## Question

I know how to find the irreducible representations of the group of a wavevector $\mathbf k$, and so the degeneracies that the space group alone forces. How can I tell from the characters whether time reversal forces more degeneracy at the same $\mathbf k$, with and without spin? I would like to see it worked out for the line Z, from X to W, in silicon.

## Answer

Sum the character of $q^2$ over the operations $q$ that reverse $\mathbf k$. The sum takes one of three values, and each value settles one case. I first derive this and then apply it to Z.

### 1. Premises and conventions

- The one-electron Hamiltonian $H$ commutes with the unitary operators $U(g)$ of the space group and with time reversal $T$. $T$ is antiunitary, commutes with every $U(g)$, and satisfies $T^2=\varepsilon$, with $\varepsilon=+1$ without spin and $\varepsilon=-1$ for spin ½.
- An operation $g=\{R|\mathbf v\}$ maps $\mathbf r$ to $R\mathbf r+\mathbf v$, so $\{R|\mathbf v\}\{R'|\mathbf v'\}=\{RR'|\mathbf v+R\mathbf v'\}$. A lattice translation acts on a Bloch state as $U(\{E|\mathbf t\})\psi_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf t}\psi_{\mathbf k}$.
- Periodic boundary conditions make the group finite.
- $G_{\mathbf k}$ contains the $h$ with $R\mathbf k=\mathbf k+\mathbf G$, where $\mathbf G$ is a reciprocal lattice vector. It has $n$ coset representatives modulo lattice translations.
- $Q$ contains the $q$ with $R\mathbf k=-\mathbf k+\mathbf G$. I assume that $Q$ is not empty. If it were, no product of $T$ with a space-group operation would return $\mathbf k$ to itself, and $T$ would force no doubling at $\mathbf k$.
- With spin, each operation has two operators $\pm U$. I choose one of them per operation; the square $q^2$ does not depend on the choice.

Let $D$ be a unitary irreducible representation of $G_{\mathbf k}$ with dimension $d$, character $\chi$ and $D(\{E|\mathbf t\})=e^{-i\mathbf k\cdot\mathbf t}\,1$. Let the row $\Psi=(\psi_1,\dots,\psi_d)$ of states of one energy satisfy $U(h)\Psi=\Psi D(h)$.

### 2. What time reversal does to the level

Fix one $q_0\in Q$ and define $A=TU(q_0)$. It is antiunitary, commutes with $H$ and maps Bloch states at $\mathbf k$ to Bloch states at $\mathbf k$. Every $q\in Q$ is $q_0h$ with $h\in G_{\mathbf k}$, so $TU(q)=AU(h)$. It therefore suffices to close the level under $G_{\mathbf k}$ and $A$. Also

$$A^2=\varepsilon\,U(q_0^2),\qquad q_0^2\in G_{\mathbf k}.$$

Let $\Phi=A\Psi$. Since $U(h)A=A\,U(q_0^{-1}hq_0)$ and $A$ conjugates coefficients,

$$U(h)\Phi=\Phi\,\bar D(h),\qquad \bar D(h)=D(q_0^{-1}hq_0)^* .$$

$\bar D$ is again irreducible, and $\Phi$ has the energy of $\Psi$.

**Inequivalent case.** If $\bar D$ and $D$ are inequivalent, the spaces of $\Psi$ and $\Phi$ are orthogonal. Together they are closed, because $A\Phi=A^2\Psi$ lies in the space of $\Psi$. The forced degeneracy is $2d$, and two inequivalent representations are paired.

**Equivalent case.** Now there is a unitary $N$ with

$$\bar D(h)=N^\dagger D(h)N .$$

Using this relation twice gives

$$D(q_0^2)^{-1}D(h)D(q_0^2)=(NN^*)^{-1}D(h)\,NN^* .$$

Hence $NN^*D(q_0^2)^{-1}$ commutes with all $D(h)$, and Schur's lemma gives

$$NN^*=c\,D(q_0^2),\qquad |c|=1 .$$

To fix $c$, put $h=q_0^2$ in the equivalence: $D(q_0^2)^*=N^\dagger D(q_0^2)N$. The left side is $N^*N/c^*$ and the right side is $N^*N/c$. So $c$ is real, and $c=\pm1$.

*If $c=-\varepsilon$.* The intersection of the spaces of $\Psi$ and $\Phi$ is invariant under $G_{\mathbf k}$, so it is either zero or the whole space. Suppose it is the whole space, so that $\Phi=\Psi M$ with $M$ unitary. Then $DM=M\bar D$, and Schur's lemma makes $M$ a phase times $N$. This gives $A^2\Psi=\Psi MM^*=\Psi NN^*$, while $A^2\Psi=\varepsilon\Psi D(q_0^2)$. That requires $c=\varepsilon$, a contradiction. The spaces are independent, the forced degeneracy is $2d$, and $D$ occurs twice.

*If $c=\varepsilon$.* Consider $X=\Psi+\Phi N^{-1}$, which satisfies $U(h)X=XD(h)$. With $A\Phi=\varepsilon\Psi D(q_0^2)$ and $(N^{-1})^*=N^T$,

$$AX=\Phi+\varepsilon c\,\Psi NN^*N^T=\Phi+\Psi N=XN .$$

If $X\neq0$, it spans a $d$-dimensional space closed under all the symmetries. If $X=0$, then $\Phi=-\Psi N$ and the space of $\Psi$ is itself closed. A term in $H$ proportional to the projector on this space, together with its symmetry images at the other wavevectors of the star, respects every symmetry and can separate it from the rest. Time reversal forces no doubling.

### 3. Reading $c$ from characters

Write $q=q_0h$. Then $q^2=q_0^2\,(q_0^{-1}hq_0)\,h$, and

$$\sum_q\chi(q^2)=\sum_h\mathrm{tr}\left[D(q_0^2)\,\bar D(h)^*D(h)\right].$$

The sums run over representatives modulo lattice translations. This is legitimate for two reasons:

- $\bar D(\{E|\mathbf t\})=e^{-i\mathbf k\cdot\mathbf t}\,1$, since $q_0$ reverses $\mathbf k$. The phases cancel in $\bar D^*D$.
- Replacing $q$ by $\{E|\mathbf t\}q$ multiplies $q^2$ by the translation $\mathbf t+R\mathbf t$, whose phase is 1.

If $\bar D$ and $D$ are inequivalent, the orthogonality theorem makes the sum zero. If they are equivalent, insert $\bar D=N^\dagger DN$ and use

$$\sum_hD_{ab}(h)^*D_{li}(h)=\frac nd\,\delta_{al}\delta_{bi}.$$

The result is

$$\sum_q\chi(q^2)=\frac nd\,\mathrm{tr}\left[D(q_0^2)\,N^TN^\dagger\right]=\frac nd\,\mathrm{tr}\left[D(q_0^2)(NN^*)^{-1}\right]=c\,n .$$

This is Herring's criterion:

| $\sum_q\chi(q^2)$ | without spin, $\varepsilon=+1$ | with spin, $\varepsilon=-1$ |
|---|---|---|
| $+n$ | no doubling | $D$ occurs twice |
| $0$ | $D$ paired with an inequivalent $\bar D$ | $D$ paired with an inequivalent $\bar D$ |
| $-n$ | $D$ occurs twice | no doubling |

### 4. The line Z of the diamond lattice

Take the origin on an atom, with the second atom of the cell at $\boldsymbol\tau=\frac a4(1,1,1)$ and cubic lattice constant $a$. On Z,

$$\mathbf k=\frac{2\pi}a(1,\eta,0),\qquad 0<\eta<\tfrac12 .$$

Reciprocal lattice vectors are $\frac{2\pi}a$ times integer triples that are all even or all odd. So $G_{\mathbf k}$ has the representatives $E$, $\{C_{2y}|0\}$, $\{m_x|\boldsymbol\tau\}$, $\{m_z|\boldsymbol\tau\}$, and $n=4$. Here $m_x$ reverses $x$, and so on.

**Representations without spin.** The two products of the mirrors are

$$\{m_x|\boldsymbol\tau\}\{m_z|\boldsymbol\tau\}=\{C_{2y}|\tfrac a2(0,1,1)\},\qquad \{m_z|\boldsymbol\tau\}\{m_x|\boldsymbol\tau\}=\{C_{2y}|\tfrac a2(1,1,0)\}.$$

They differ by the translation $\frac a2(-1,0,1)$, whose phase is $e^{i\pi}=-1$. The mirrors anticommute, so no representation is one-dimensional. Since the squared dimensions add up to $n=4$, there is one representation, with $d=2$.

**Representations with spin.** The spin factors $-i\sigma_x$ and $-i\sigma_z$ of the mirrors also anticommute. The two signs cancel, the complete operators commute, and there are four double-valued representations with $d=1$.

**The sums.** The operations reversing $\mathbf k$ are listed below. A twofold rotation or a mirror has spin square $-1$, and inversion $I$ has $+1$.

| $q$ | translation in $q^2$ | its phase | $\chi(q^2)$, no spin | $\chi(q^2)$, with spin |
|---|---|---|---|---|
| $\{C_{2x}\vert0\}$ | 0 | $+1$ | $2$ | $-1$ |
| $\{C_{2z}\vert0\}$ | 0 | $+1$ | $2$ | $-1$ |
| $\{I\vert\boldsymbol\tau\}$ | 0 | $+1$ | $2$ | $+1$ |
| $\{m_y\vert\boldsymbol\tau\}$ | $\frac a2(1,0,1)$ | $-1$ | $-2$ | $+1$ |
| sum | | | $4=+n$ | $0$ |

Without spin, the space group already forces twofold levels and time reversal adds nothing. With spin, each one-dimensional representation is paired with an inequivalent one.

What happens to an orbital doublet when spin is added? Its character vanishes on both mirrors and on $C_{2y}$, because each of these anticommutes with another operation. The four spin-orbital states therefore contain each double-valued representation once. They form two pairs, which spin-orbit coupling may separate.

### 5. Numerical illustration

Consider a model with three $p$ orbitals on each atom and nearest-neighbour hopping. For a bond $\mathbf d$ the hopping is $v_{xx}$ between equal orbitals and $v_{xy}\,\mathrm{sgn}(d_id_j)$ between different orbitals $i,j$. The bonds from the first atom are $\frac a4$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$. Summing $e^{i\mathbf k\cdot\mathbf d}$ on Z gives the hopping block from the second sublattice, B, to the first, A:

$$V\begin{pmatrix}0&-s&0\\-s&0&i\kappa\\0&i\kappa&0\end{pmatrix},\qquad V=4v_{xy},\quad s=\sin\frac{\pi\eta}2,\quad \kappa=\cos\frac{\pi\eta}2 .$$

With $\mathbf w=(-s,0,i\kappa)$, a unit vector, and $V>0$, the level at $-V$ relative to the $p$ energy is the doublet

$$|1\rangle=\frac{|\mathbf w\rangle_A-|y\rangle_B}{\sqrt2},\qquad |2\rangle=\frac{|y\rangle_A-|\mathbf w^*\rangle_B}{\sqrt2}.$$

Add the on-site coupling $\frac\lambda2\,\mathbf L\cdot\boldsymbol\sigma$, with $\mathbf L$ in units of $\hbar$ and $(L_a)_{jl}=-i\epsilon_{ajl}$. Since $\langle\mathbf w|L_y|\mathbf w\rangle=2s\kappa=\sin\pi\eta$, and $\mathbf w^*$ gives the opposite sign, $L_y$ has the diagonal elements $\pm\frac12\sin\pi\eta$ in the doublet. The off-diagonal elements of $L_x$ and $L_z$ cancel between the sublattices, and all other elements vanish. To first order in $\lambda$ the energies shift by $\pm\frac\lambda4\sin\pi\eta$, each sign twice. The pairs are separated by $\frac\lambda2\sin\pi\eta$.

At Γ the hopping block is $4v_{xx}$ times the unit matrix. The coupling then splits each orbital triplet into levels at $\lambda/2$ and $-\lambda$, a distance $\Delta=\frac32\lambda$. Identifying this with the valence splitting at Γ gives

$$\delta=\frac\Delta3\sin\pi\eta .$$

For Si the compiled value is $\Delta$ = 0.044 eV at 300 K (Ioffe Institute NSM archive). I take $\eta$ = 0.25 and an assumed $V$ = 3 eV. The model then has $\lambda$ = 29.3 meV, and the first-order formula gives $\delta$ = 10.4 meV. Diagonalising the full 12 × 12 matrix gives two twofold levels separated by 10.4 meV, the two pairs required by the criterion.

The two pairs start together at X and move steadily apart towards W. The curves are the twofold levels near $-V$ from the full matrix, plotted against $\eta$ with $\Delta$ = 0.044 eV and $V$ = 3 eV held fixed. The horizontal line marks the orbital doublet without spin-orbit coupling.

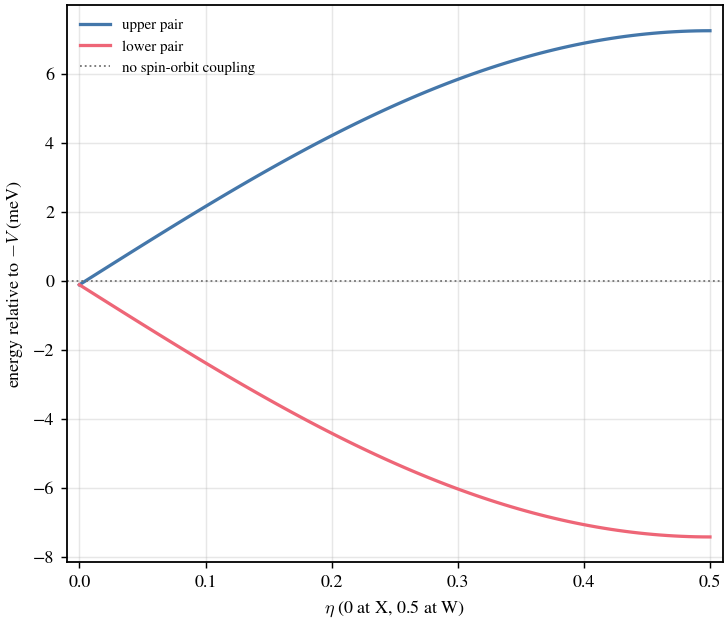

